# Vertical depletion sets the dose limit of a RESURF layer

An n layer on a p substrate can lose its mobile electrons from below while a second junction, at its side, is also under reverse bias. The aim is to find the doping and thickness for which the layer empties no later than the side junction reaches a critical field. At each **Predict** prompt, cover what follows and commit to an answer.

## 1. Premises and conventions

The derivation uses these premises.

1. The layer has uniform net donor density $N$ and thickness $t$. The substrate has uniform net acceptor density $P$. Both densities are positive numbers, and the permittivity $\varepsilon$ is the same everywhere in the semiconductor.
2. One end of the layer meets a p⁺ body at a vertical plane. The body is doped so heavily that its share of the voltage is set to zero; this is the meaning of "one-sided". The other end of the layer carries the drain contact.
3. Body and substrate are at zero potential, and the drain is at $V>0$. Built-in potentials are neglected.
4. The depletion approximation holds: space-charge regions contain fully ionised dopants and no mobile carriers, and the remaining regions are neutral and field-free.
5. Each junction is treated as one-dimensional, with no influence of one space charge on the other.
6. The top surface carries no charge, and no normal field enters the layer through it.
7. The critical field has a fixed magnitude $E_c$, independent of doping.
8. The substrate is thicker than its depletion region, and the layer is longer than the lateral depletion region, up to the voltage at which the layer empties.

The elementary charge is $q>0$. The product $D=Nt$ is the net dose, a number of charges per area.

**Predict.** Do the two junctions carry the same voltage while part of the layer is still neutral?

They do. The neutral part of the layer touches the drain and contains no field, so all of it is at potential $V$. It borders the lateral space charge on one side and the vertical space charge below. Body and substrate are both at zero, so each junction carries the full $V$. This shared voltage is what allows the two junctions to be compared.

## 2. The vertical junction

Let $y$ be the height above the junction between layer and substrate. The space charge reaches up to $y=x_n$ in the layer and down to $y=-x_p$ in the substrate. Gauss's law reads

$$\frac{dE}{dy}=\begin{cases}+qN/\varepsilon, & 0<y<x_n,\\ -qP/\varepsilon, & -x_p<y<0.\end{cases}$$

The field vanishes at both outer edges, because the material beyond them is neutral. Integrating from each edge towards the junction gives

$$E(y)=-\frac{qN}{\varepsilon}(x_n-y)\quad(0<y<x_n),$$

$$E(y)=-\frac{qP}{\varepsilon}(y+x_p)\quad(-x_p<y<0).$$

The minus signs state that the field points downwards, from the positive donors to the negative acceptors. There is no sheet charge at $y=0$, so the two expressions agree there:

$$N x_n=P x_p .$$

**Predict.** If the substrate is doped more lightly than the layer, which side has the wider space charge?

The substrate has. Charge balance gives $x_p=(N/P)x_n$, which exceeds $x_n$ when $P<N$.

The voltage is the integral of $-E$ from $-x_p$ to $x_n$. Each side contributes the area of a triangle:

$$V=\frac{qNx_n^2}{2\varepsilon}+\frac{qPx_p^2}{2\varepsilon}.$$

Insert $x_p=Nx_n/P$ in the second term. It becomes $qN^2x_n^2/(2\varepsilon P)$, which is $N/P$ times the first term. Hence

$$V=\frac{qNx_n^2}{2\varepsilon}\left(1+\frac{N}{P}\right)=\frac{qNx_n^2}{2\varepsilon}\,\frac{P+N}{P}.$$

The part of the voltage that falls within the layer is therefore the fraction

$$s=\frac{P}{P+N}$$

of the total. This fraction will reappear in the final criterion.

## 3. The voltage of full depletion

**Predict.** What value of $x_n$ marks the loss of the last neutral part of the layer?

The upper edge of the space charge moves towards the top surface as $V$ rises, since $V$ increases with $x_n$. The layer is fully depleted when the edge arrives there, at $x_n=t$. At that moment the field at the top is zero, in agreement with premise 6. Setting $x_n=t$ gives

$$V_{\mathrm{fd}}=\frac{qNt^2}{2\varepsilon}\,\frac{P+N}{P}.$$

The matching depth of the space charge in the substrate is

$$x_p=\frac{Nt}{P}.$$

**Predict.** Does a more heavily doped substrate raise or lower $V_{\mathrm{fd}}$?

It lowers it. The factor $(P+N)/P=1+N/P$ falls as $P$ rises. The layer needs the same internal voltage $qNt^2/(2\varepsilon)$ in order to empty, while the substrate takes a smaller additional voltage.

## 4. The lateral junction

Let $x$ be the distance from the p⁺ body into the layer, and let the lateral space charge end at $x=W$. Inside it, Gauss's law gives $dE/dx=qN/\varepsilon$, and the field vanishes at $x=W$. Thus

$$E(x)=-\frac{qN}{\varepsilon}(W-x).$$

The magnitude is largest at the junction, $x=0$:

$$E_{\mathrm{lat}}=\frac{qNW}{\varepsilon}.$$

The p⁺ side takes no voltage by premise 2, so the whole of $V$ is the area of one triangle:

$$V=\frac{qNW^2}{2\varepsilon}.$$

Solve this for $W=\sqrt{2\varepsilon V/(qN)}$ and insert it in the peak field:

$$E_{\mathrm{lat}}=\sqrt{\frac{2qNV}{\varepsilon}} .$$

This field increases with $V$. It reaches $E_c$ at

$$V_c=\frac{\varepsilon E_c^2}{2qN}.$$

**Predict.** Keep $t$ and $P$ fixed and double $N$. How do $V_c$ and $V_{\mathrm{fd}}$ respond?

The voltage $V_c$ halves. The voltage $V_{\mathrm{fd}}$ is multiplied by

$$\frac{2(P+2N)}{P+N}=2\left(1+\frac{N}{P+N}\right),$$

which lies between 2 and 4. More doping thus hurts twice: the lateral junction reaches its critical field earlier, and the layer empties later.

## 5. Comparing the two voltages

The layer empties at $V_{\mathrm{fd}}$, and the lateral peak field would reach $E_c$ at $V_c$. As both $x_n$ and $E_{\mathrm{lat}}$ increase with $V$, the requirement that emptying come first, or at the same voltage, is

$$V_{\mathrm{fd}}\le V_c .$$

**Predict.** Before substituting, which power of the dose $Nt$ do you expect?

Substitution gives

$$\frac{qNt^2}{2\varepsilon}\,\frac{P+N}{P}\le\frac{\varepsilon E_c^2}{2qN}.$$

Multiply both sides by the positive quantity $2\varepsilon N/q$:

$$N^2t^2\,\frac{P+N}{P}\le\frac{\varepsilon^2E_c^2}{q^2}.$$

The dose appears squared. Multiply by $P/(P+N)$, also positive, and take the positive square root, which preserves the order of positive numbers:

$$\boxed{\,Nt\le\frac{\varepsilon E_c}{q}\sqrt{\frac{P}{P+N}}\,}$$

Each step can be reversed, so under the stated premises the criterion is both necessary and sufficient for $V_{\mathrm{fd}}\le V_c$. Equality means that the two events coincide. For strict precedence, replace $\le$ by $<$.

## 6. Reading the square root

Define the critical sheet density

$$D_c=\frac{\varepsilon E_c}{q}.$$

By Gauss's law, this is the number of charges per area that changes the field from zero to $E_c$.

**Predict.** If the vertical field at full depletion is $qNt/\varepsilon$, why is the condition not simply $Nt\le D_c$?

The condition concerns the peak field of the other junction. At full depletion the lateral space charge has the width

$$W_{\mathrm{fd}}=\sqrt{\frac{2\varepsilon V_{\mathrm{fd}}}{qN}}=t\sqrt{\frac{P+N}{P}},$$

which is larger than $t$. The lateral peak field is therefore

$$E_{\mathrm{lat}}(V_{\mathrm{fd}})=\frac{qNt}{\varepsilon}\sqrt{\frac{P+N}{P}}.$$

Requiring this to be at most $E_c$ reproduces the boxed criterion by a second route.

The reason for the square root is now visible. Both junctions have a triangular field in material of the same doping $N$, and the area of such a triangle is proportional to the square of its peak. The lateral triangle holds the whole voltage. The vertical triangle in the layer holds the fraction $s=P/(P+N)$. Hence the vertical peak is $\sqrt{s}$ times the lateral peak.

It follows that the vertical peak field is the smaller of the two at every voltage up to $V_{\mathrm{fd}}$. A layer that meets the criterion empties with both peak fields at or below $E_c$.

**Predict.** What becomes of the limit if $P$ grows without bound at fixed $N$? What if $P=N$?

For $P/N\to\infty$ the square root tends to 1 and the limit tends to $D_c$. For $P=N$ the limit is $D_c/\sqrt2$.

## 7. Solving for the dose or the substrate doping

The boxed inequality contains $N$ on both sides. If $N$ and $P$ are chosen first, it gives the largest thickness directly:

$$t_{\max}=\frac{D_c}{N}\sqrt{\frac{P}{P+N}}.$$

If $t$ and $P$ are chosen first, the largest dose has to be found from an equation.

**Predict.** Can that equation have more than one positive solution?

Write $N=D/t$ and define

$$u=\frac{D}{D_c},\qquad r=\frac{D_c}{Pt}.$$

Then $N/P=D/(Pt)=ru$, and the squared criterion becomes

$$u^2(1+ru)\le 1 .$$

For $u>0$ the left side increases steadily from zero without bound. It equals 1 at one positive value $u_*$, and the criterion holds for $0<u\le u_*$. The largest dose is

$$D_{\max}=u_*D_c .$$

Two upper bounds follow without solving the cubic. Both terms of $u_*^2+ru_*^3=1$ are positive, so each is below 1. Therefore

$$D_{\max}<D_c,\qquad D_{\max}<D_c\,r^{-1/3}=\left(D_c^2Pt\right)^{1/3}.$$

The second bound is the lower one when $r>1$, that is, when $Pt<D_c$.

If instead $N$ and $t$ are fixed, the squared criterion can be solved for $P$. From $D^2(P+N)\le D_c^2P$ one collects the terms in $P$:

$$P\left(D_c^2-D^2\right)\ge ND^2 .$$

For $D<D_c$ the bracket is positive, and division gives

$$P\ge P_{\min}=\frac{ND^2}{D_c^2-D^2}.$$

For $D\ge D_c$ the left side is zero or negative while the right side is positive, so no substrate doping satisfies the criterion.

## 8. Net dose and implanted dose

**Predict.** An n well is made by implanting donors into the p substrate. Is $Nt$ the dose of active donors?

It is smaller. Let the active donors be uniform over the thickness $t$, and let the original acceptors of density $P$ remain there. The net density is the donor density minus $P$, so the active donor dose is

$$D_{\mathrm{don}}=(N+P)t=Nt+Pt .$$

The criterion applies to the net dose $Nt$, since the net density enters Gauss's law.

## 9. Illustration: a silicon LDMOS drift well

Consider a model silicon LDMOS rated at 700 V, with a uniform implanted n well. The design data are a thickness of 4 µm, a net dose of 4 × 10¹¹ cm⁻², a drift length of 60 µm, and a substrate of acceptor density 1.5 × 10¹⁴ cm⁻³ and thickness 300 µm. The relative permittivity is 11.7, a compiled value at 300 K (Ioffe Institute). The critical field is an assumed parameter, 2.5 × 10⁵ V/cm, so the limits below belong to the model.

**Predict.** The substrate is doped more lightly than the well. Will the dose limit be close to $D_c$, or clearly lower?

First compute the doping and the critical sheet density:

$$N=\frac{D}{t},\qquad D_c=\frac{\varepsilon E_c}{q}.$$

They are $N=$ 1.00 × 10¹⁵ cm⁻³ and $D_c=$ 1.62 × 10¹² cm⁻². The square root in the criterion is 0.361, so the right side is 5.84 × 10¹¹ cm⁻². The net dose lies below it, and the criterion is met.

The two voltages confirm this, and the lengths test premise 8.

| Quantity | Value |
|---|---|
| Full-depletion voltage $V_{\mathrm{fd}}$ | 94.9 V |
| Voltage $V_c$ for a lateral peak field $E_c$ | 202 V |
| Lateral peak field at $V_{\mathrm{fd}}$ | 1.71 × 10⁵ V/cm |
| Vertical peak field at $V_{\mathrm{fd}}$ | 6.19 × 10⁴ V/cm |
| Lateral depletion width at $V_{\mathrm{fd}}$ | 11.1 µm |
| Substrate depletion depth at $V_{\mathrm{fd}}$ | 26.7 µm |

The lateral width is shorter than the drift length, and the substrate depth is smaller than the substrate thickness. Premise 8 is satisfied.

**Predict.** May the net dose be raised to the right side just calculated, with $t$ and $P$ unchanged?

It may not. Raising the dose raises $N$, which lowers the right side. The cubic has $r=$ 26.9 and the root $u_*=$ 0.322, which gives $D_{\max}=$ 5.20 × 10¹¹ cm⁻². This is below the right side evaluated at the original doping. It is also below the bound $D_cr^{-1/3}=$ 5.39 × 10¹¹ cm⁻².

At which net dose does the order of the two events change? The plot shows $V_{\mathrm{fd}}$ and $V_c$ against the net dose, with $t=$ 4 µm, $P=$ 1.5 × 10¹⁴ cm⁻³ and $E_c=$ 2.5 × 10⁵ V/cm held fixed. The rising $V_{\mathrm{fd}}$ meets the falling $V_c$ at $D_{\max}$, and the design dose lies to the left of this crossing, where the layer empties first.

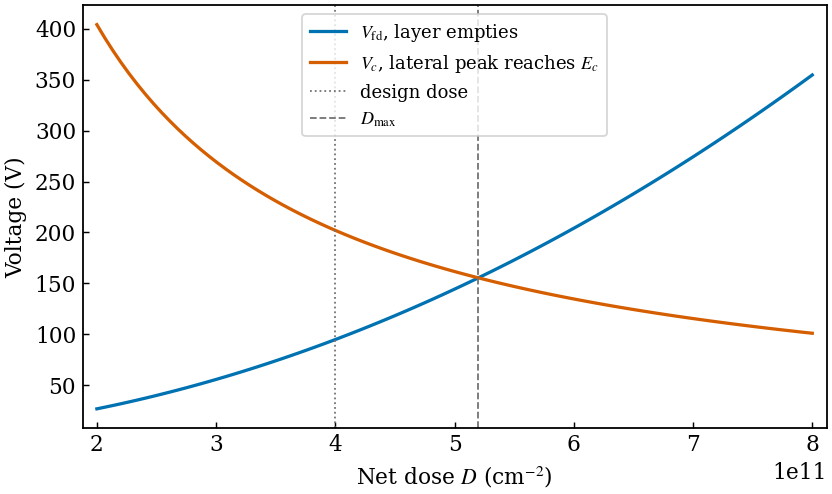

At the chosen net dose and thickness, the smallest permitted substrate doping is $P_{\min}=$ 6.52 × 10¹³ cm⁻³, which the given substrate exceeds. With the original acceptors included, the well needs an active donor dose of 4.60 × 10¹¹ cm⁻².

Both $V_{\mathrm{fd}}$ and $V_c$ lie below the rating of 700 V. On the way to the rated voltage, the model well therefore empties before its lateral junction reaches $E_c$. Above $V_{\mathrm{fd}}$ no neutral strip remains, and the one-sided formula for $E_{\mathrm{lat}}$ loses its premise. The criterion thus establishes the order of the two events; the field at the rated voltage requires the potential of the fully depleted layer.